## Appendix: Silicide loss in selective metal removal

### Conventions and model

Unreacted Co is removed from CoSi in an acid-peroxide mixture. The metal dissolves at the rate $r_m$ and the silicide at the rate $r_s$. Both are thickness per time, constant in time and uniform over the wafer. The selectivity is metal to silicide,

$$S=\frac{r_m}{r_s}.$$

The nominal metal thickness is $h$, and the thickest unreacted metal measures $h(1+u)$. The etch lasts $(1+o)$ times the period that clears this thickest metal, so $o$ is the fractional overetch.

The example has $h=$ 10 nm, $u=$ 0.1, $o=$ 0.5 and an allowed silicide loss $\ell_a=$ 0.5 nm. The rates are assumed: $r_m=$ 0.5 nm/s and $r_s=$ 0.001 nm/s, hence $S=$ 500. The results are those of this model.

### Wrong attempt

**This derivation is wrong, and so is its answer.**

The etch time is

$$T=\frac{h(1+u)(1+o)}{r_m}.$$

The silicide rate is written as

$$r_s=S\,r_m .$$

Silicide that is bare from the start then loses

$$\ell_{\text{wrong}}=r_sT=S\,h(1+u)(1+o),$$

which is 8250 nm in the example. The condition $\ell_{\text{wrong}}\le\ell_a$ would demand $S\le$ 0.0303.

### Symptom

With $S>1$ the silicide dissolves more slowly than the metal. In the time $T$ it must therefore lose less than $r_mT=h(1+u)(1+o)$, which is 16.5 nm here. The wrong answer exceeds this limit by the factor $S$.

The limit $r_s\to0$ at fixed $r_m$ shows the same fault. The silicide then stops dissolving, yet $\ell_{\text{wrong}}$ grows without bound.

### Faulty line

The faulty line is $r_s=S\,r_m$. It uses $S$ as silicide rate over metal rate, the inverse of the stated definition. The definition gives $r_s=r_m/S$.

### Mended derivation

The thickest metal clears after $t_c=h(1+u)/r_m$, which is 22 s. The full etch lasts $T=(1+o)t_c$, which is 33 s.

Let a point of the silicide carry residual metal of thickness $d$, with $0\le d\le h(1+u)$. The silicide is exposed from $d/r_m$ until $T$. As long as silicide remains there, its loss is

$$\ell(d)=\int_{d/r_m}^{T} r_s\,dt=\frac{h(1+u)(1+o)-d}{S}.$$

If the film is consumed earlier, the loss is smaller than this expression. Since $d\ge0$, every point obeys

$$\boxed{\ell\le\frac{h(1+u)(1+o)}{S}}$$

Equality holds where the silicide is bare from the start and outlasts the etch. The bound stays within the allowed loss if

$$S\ge S_{\min}=\frac{h(1+u)(1+o)}{\ell_a}.$$

For bare silicide thicker than $\ell_a$ this condition is also necessary, because a smaller $S$ removes more than $\ell_a$.

### Size of the error

In the example the bound is 0.0330 nm, and $S_{\min}=$ 33. The assumed rates meet this requirement. The wrong attempt overstates the bound by the factor

$$\frac{\ell_{\text{wrong}}}{h(1+u)(1+o)/S}=S^2,$$

which is 2.50 × 10⁵. It also turns the minimum selectivity into a maximum, whose value is $1/S_{\min}$.

The mended bound falls as the selectivity rises and drops below the allowed loss beyond $S_{\min}$, whereas the wrong expression rises and stays below it only up to $1/S_{\min}$. Both are plotted against $S$ for $h=$ 10 nm, $u=$ 0.1 and $o=$ 0.5, with the allowed loss $\ell_a=$ 0.5 nm as the horizontal line. They agree only at $S=1$, where the selectivity equals its inverse.

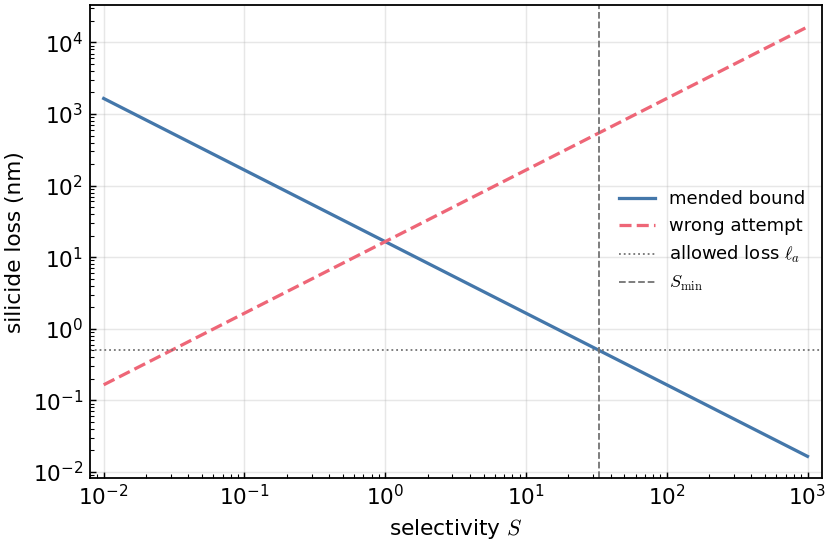

